# Depth-time law of macropores limited by HF diffusion

**Conventions and premises.** A straight pore of constant cross-section grows into a silicon electrode. The coordinate $x$ runs from the pore mouth ($x=0$) to the flat tip ($x=l$), and HF flux towards the tip counts as positive. Concentrations are amounts per volume. The anodic current density $j$ at the tip is positive and refers to the pore cross-section.

- The mouth is held at the bath concentration $c_0$, and the tip has concentration $c_t$.
- The tip current density is $j=Kc_t^{3/2}$, with $K$ constant at fixed temperature.
- Each dissolved Si atom passes $n$ elementary charges and consumes $m$ HF. The pore walls consume none.
- HF is treated as one neutral species with constant diffusion coefficient $D$. Its profile is taken as steady at each depth, and flow of the electrolyte is left out.

The pore starts at $l=0$ when $t=0$. $F$ is the Faraday constant and $V$ the molar volume of the solid.

## Problem 1: Supply and consumption of HF

Find the concentration profile in a pore of depth $l$ and the condition that links $c_t$ to $l$.

**Solution.** In the steady state without flow or wall reaction, Fick's second law reduces to $D\,c''(x)=0$. With $c(0)=c_0$ and $c(l)=c_t$,

$$c(x)=c_0-(c_0-c_t)\frac{x}{l}.$$

The flux towards the tip is therefore

$$-D\,c'(x)=\frac{D(c_0-c_t)}{l}.$$

A current density $j$ dissolves $j/(nF)$ moles of Si per area and time. This consumes $mj/(nF)$ moles of HF per area and time. Supply equals consumption:

$$\frac{D(c_0-c_t)}{l}=\frac{m}{nF}\,K c_t^{3/2}.$$

## Problem 2: Depth as a function of tip concentration

Write the balance with $u=c_t/c_0$. Show that each depth belongs to one value of $u$ in $0<u\le1$.

**Solution.** Solving the balance for $l$ and inserting $c_t=uc_0$ gives

$$l=\frac{nFD\,c_0(1-u)}{mK c_0^{3/2}u^{3/2}}.$$

Hence

$$\boxed{l=l_0\left(u^{-3/2}-u^{-1/2}\right),\qquad l_0=\frac{nFD}{mKc_0^{1/2}}}$$

With the initial tip current density $j_0=Kc_0^{3/2}$, the same length reads

$$l_0=\frac{nFDc_0}{mj_0}.$$

For uniqueness, differentiate:

$$\frac{1}{l_0}\frac{dl}{du}=-\frac32u^{-5/2}+\frac12u^{-3/2}=-\frac{3-u}{2u^{5/2}}.$$

This is negative for $0<u\le1$. The depth is zero at $u=1$ and grows without bound as $u\to0$. Each $l\ge0$ thus has one $u$ in the interval, and $u$ falls as the pore deepens.

## Problem 3: Growth speed and elapsed time

Find the growth speed and integrate it to obtain the time at which the tip concentration has fallen to $uc_0$.

**Solution.** The $j/(nF)$ moles of Si removed per area and time occupy the volume $Vj/(nF)$ per area and time. This is the speed of the tip:

$$\frac{dl}{dt}=\frac{Vj}{nF}=v_0u^{3/2},\qquad v_0=\frac{Vj_0}{nF}.$$

Since $dt=dl/(v_0u^{3/2})$, the derivative from Problem 2 gives, with $s$ as integration variable,

$$t=\frac{l_0}{v_0}\int_u^1\left(\frac32s^{-5/2}-\frac12s^{-3/2}\right)s^{-3/2}\,ds
=\frac{l_0}{v_0}\int_u^1\left(\frac32s^{-4}-\frac12s^{-3}\right)ds.$$

The two terms integrate to

$$\boxed{t=\frac{l_0}{v_0}\left[\frac{u^{-3}-1}{2}-\frac{u^{-2}-1}{4}\right]}$$

Together with the boxed depth of Problem 2, this is the depth-time law in parametric form. The start of growth is $u=1$, where both expressions vanish.

## Problem 4: Time for a prescribed depth

Define $\lambda=l/l_0$ and $\tau=v_0t/l_0$. Eliminate the need for a numerical search when $\lambda\le 2/(3\sqrt3)$.

**Solution.** Put $q=u^{-1/2}$, so that $q\ge1$. The two laws become polynomials:

$$\lambda=q^3-q,\qquad \tau=\frac{2q^6-q^4-1}{4}.$$

Set $q=(2/\sqrt3)\cos\theta$. The identity $4\cos^3\theta-3\cos\theta=\cos3\theta$ then gives

$$q^3-q=\frac{2}{3\sqrt3}\left(4\cos^3\theta-3\cos\theta\right)=\frac{2}{3\sqrt3}\cos3\theta.$$

For $0\le\lambda\le2/(3\sqrt3)$ the equation $\lambda=q^3-q$ is therefore solved by

$$q=\frac{2}{\sqrt3}\cos\left[\frac13\arccos\left(\frac{3\sqrt3}{2}\lambda\right)\right].$$

The arccosine lies between $0$ and $\pi/2$, so $\theta$ lies between $0$ and $\pi/6$. Then $\cos\theta\ge\sqrt3/2$ and $q\ge1$, which selects the physical root. At $\lambda=0$ the formula gives $q=1$. Inserting $q$ into $\tau$ yields the time for the chosen depth.

## Problem 5: Expansion for shallow pores

For $\lambda\ll1$, expand the tip concentration and the time in powers of the depth. Then expand the depth in powers of time.

**Solution.** Write $q=1+h$. The depth equation becomes

$$\lambda=2h+3h^2+h^3.$$

Solving it order by order gives

$$h=\frac{\lambda}{2}-\frac38\lambda^2+O(\lambda^3).$$

Because $u=q^{-2}=1-2h+3h^2+O(h^3)$,

$$u=1-\lambda+\frac32\lambda^2+O(\lambda^3).$$

The slope of time against depth is

$$\frac{d\tau}{d\lambda}=u^{-3/2}=q^3=q+\lambda
=1+\frac32\lambda-\frac38\lambda^2+O(\lambda^3).$$

Integration from $\lambda=0$, where $\tau=0$, gives

$$\tau=\lambda+\frac34\lambda^2-\frac18\lambda^3+O(\lambda^4).$$

To invert, insert $\lambda=\tau-\frac34\tau^2+b\tau^3$. The quadratic terms cancel. The cubic terms require

$$b-\frac98-\frac18=0,$$

so $b=\frac54$ and

$$\lambda=\tau-\frac34\tau^2+\frac54\tau^3+O(\tau^4).$$

In dimensional form, the first correction to linear growth is

$$l=v_0t-\frac{3v_0^2t^2}{4l_0}+O(t^3).$$

The negative sign follows from the falling tip concentration, which lowers the speed.

## Problem 6: A bound on the departure from linear growth

Prove bounds on the time that hold at every depth within the model. Derive from them a sufficient depth limit for a permitted relative time surplus $\delta$ over linear growth.

**Solution.** The function $u^{3/2}$ has second derivative $\frac34u^{-1/2}>0$ and is convex. It lies on or above its tangent at $u=1$:

$$u^{3/2}\ge1-\frac32(1-u).$$

Division by $u^{3/2}$, followed by use of $\lambda=(1-u)u^{-3/2}$, gives

$$1\ge u^{-3/2}-\frac32\lambda.$$

Since also $u\le1$,

$$1\le\frac{d\tau}{d\lambda}=u^{-3/2}\le1+\frac32\lambda.$$

Integration from zero depth yields

$$\lambda\le\tau\le\lambda+\frac34\lambda^2,$$

or, with dimensions,

$$\boxed{\frac{l}{v_0}\le t\le\frac{l}{v_0}\left(1+\frac{3l}{4l_0}\right)}$$

The relative surplus of the time over $l/v_0$ is thus at most $3l/(4l_0)$. It stays within $\delta$ if

$$l\le l_\delta=\frac{4\delta l_0}{3}.$$

The same inequalities bound the depth at a given time. From $\lambda\le\tau$ follows $\lambda\ge\tau-\frac34\lambda^2\ge\tau-\frac34\tau^2$, so

$$v_0t-\frac{3v_0^2t^2}{4l_0}\le l\le v_0t.$$

The full depth-time law falls progressively below linear growth but stays above the lower bound. The plot shows the scaled depth $\lambda=l/l_0$ against the scaled time $\tau=v_0t/l_0$, so no further parameter has to be fixed. Towards $\tau=0$ the three curves merge.

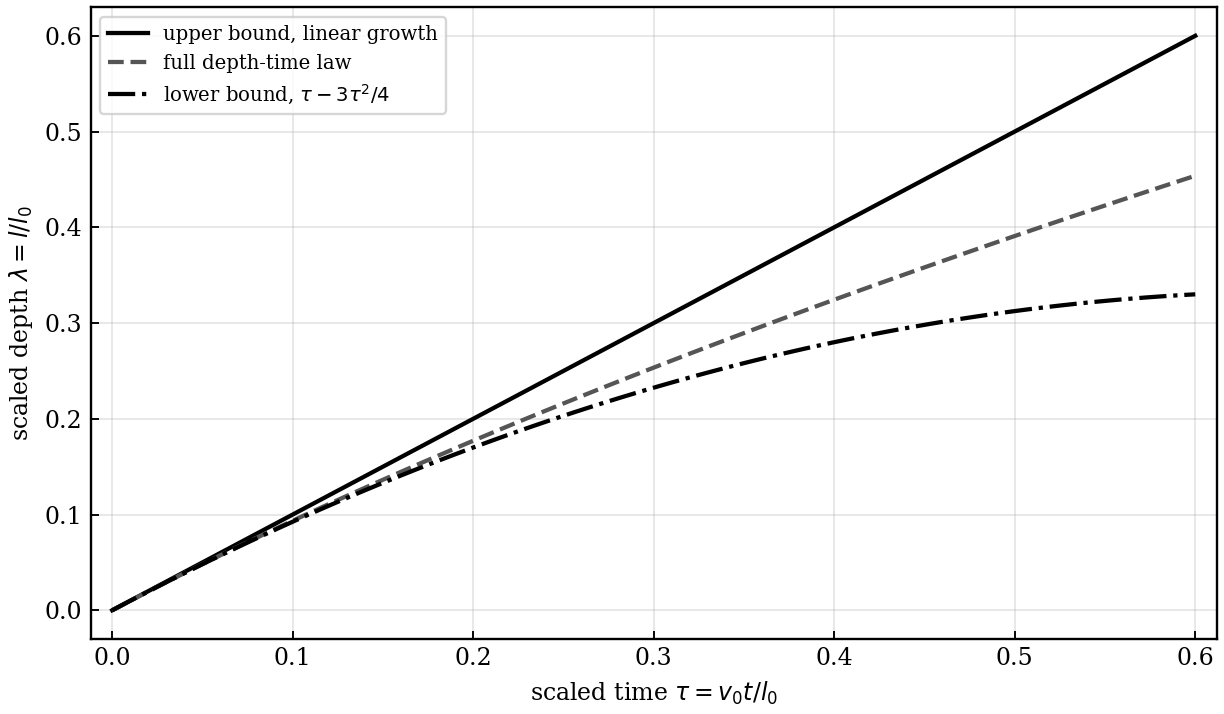

## Problem 7: Shallow pores in a model silicon electrode

A model silicon electrode is etched in a bath with $c_0=$ 2500 mol/m³ HF. The assumed parameters are:

| Assumed parameter | Value |
|---|---:|
| initial tip current density $j_0$ | 40 mA/cm² |
| HF diffusion coefficient $D$ | 2 × 10⁻⁵ cm²/s |
| charges per dissolved Si, $n$ | 2.5 |
| HF consumed per dissolved Si, $m$ | 6 |
| molar volume of the solid, $V$ | 12 cm³/mol |

**(a)** Find $l_0$ and $v_0$.

**(b)** Find the etch times for depths of 10, 20 and 30 µm, and compare them with linear growth.

**(c)** Find the depth after 1000 s.

**(d)** Find a depth limit that keeps the time surplus within 5 %.

**(e)** Compare the HF held in the pore with the HF consumed in making it.

**Solution.**

**(a)** The formulas of Problems 2 and 3 give

$$l_0=\frac{nFDc_0}{mj_0},\qquad v_0=\frac{Vj_0}{nF}.$$

Their values are $l_0=$ 503 µm and $v_0=$ 19.9 nm/s. These numbers belong to the model, since they rest on the assumed parameters.

**(b)** For each depth, $\lambda=l/l_0$ lies below $2/(3\sqrt3)$, so the cosine formula of Problem 4 applies. It gives $q$, then $u=q^{-2}$, and the boxed law of Problem 3 gives $t$. The surplus is $v_0t/l-1$, and its bound is $3l/(4l_0)$.

| Depth (µm) | $u$ | $l/v_0$ (s) | $t$ (s) | Surplus (%) | Bound (%) |
|---:|---:|---:|---:|---:|---:|
| 10 | 0.9807 | 502.5 | 510.0 | 1.49 | 1.49 |
| 20 | 0.9624 | 1005 | 1035 | 2.97 | 2.98 |
| 30 | 0.9451 | 1508 | 1574 | 4.44 | 4.48 |

At the greatest of these depths, the tip current density has fallen to the fraction $u^{3/2}=$ 0.919 of $j_0$. The current per pore must follow this fall, because the pore cross-section is constant.

**(c)** The scaled time is $\tau=v_0t/l_0=$ 0.0396. With $p=q^2=1/u$, the time law of Problem 4 becomes

$$2p^3-p^2=1+4\tau.$$

The left side increases for $p\ge1$, so there is one root in this range: $p=$ 1.0378. The depth follows from $\lambda=q^3-q=\sqrt p\,(p-1)$:

$$l=l_0\sqrt p\,(p-1).$$

This gives 19.34 µm. Linear growth at the initial speed would give $v_0t=$ 19.90 µm. The three-term series of Problem 5 gives 19.35 µm.

**(d)** With $\delta=$ 5 %, Problem 6 gives the sufficient limit

$$l_\delta=\frac{4\delta l_0}{3}.$$

Its value is 33.5 µm. All three depths in the table lie below it, so their times exceed those of linear growth by less than 5 %.

**(e)** The linear profile nowhere exceeds $c_0$. Per unit cross-section, the pore therefore holds at most $c_0l$ moles of HF. Making it removes $l/V$ moles of Si and consumes $ml/V$ moles of HF. The ratio of held to consumed HF is at most

$$\frac{c_0l}{ml/V}=\frac{c_0V}{m}.$$

The depth cancels. For the model electrode this upper limit is 0.500 %.